Chlorine, average energies of the ground configuration 3p⁵ and the excited 3p⁴4s, without correlation. All orbitals come from one adjustable central potential, and I now have three versions of it: tuned for 3p⁵, tuned for 3p⁴4s, and tuned for their equal mean. Which one should I keep?

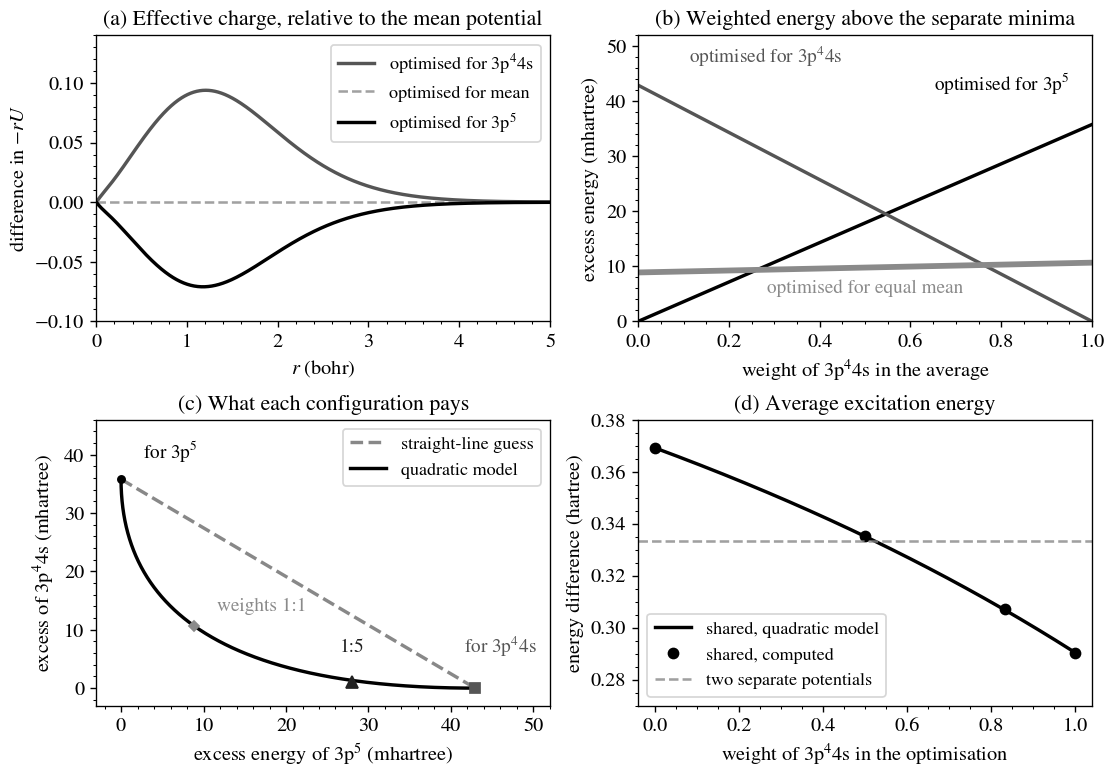

Panel (b) answers by weight: follow whichever line is lowest from left to right. Each potential gets its stretch, and the thick line's two crossings mark where to switch.

But something odd about that thick line. In the other configuration's potential, 3p⁵ suffers more: 43 mhartree at the left edge, against 36 for 3p⁴4s at the right. Yet the thick line is lower on the left. The configuration with more to lose pays less in the compromise.

Idea: each energy sits at the bottom of a valley, so its cost grows as the square of the displacement. Let $t$ be the fraction of the way from the 3p⁵ potential to the 3p⁴4s one. The costs are then $43t^2$ and $36(1-t)^2$. Their sum is lowest when

$$43t=36(1-t),\qquad t=\frac{36}{79}\approx0.46 .$$

So the steeper valley pulls the compromise towards itself. Costs:

- 3p⁵: $43\times0.46^2\approx9$ mhartree
- 3p⁴4s: $36\times0.54^2\approx10$ mhartree

Right order, and close to the ends of the thick line. The diamond in (c) is the computed compromise, and it sits on the curve built from the two end values alone.

Can I see the pull in the potential itself? In (a), near $r=1.2$ bohr, the black curve lies about 0.07 from the dashed line and the dark grey one about 0.09. That gives $t\approx0.07/0.16\approx0.44$. Good enough.

Decision: for one total energy, use that configuration's own potential. For both states with one set of orthogonal orbitals, use the equal mean: moving about halfway costs 3p⁵ only about a fifth of its full penalty, and 3p⁴4s about three tenths.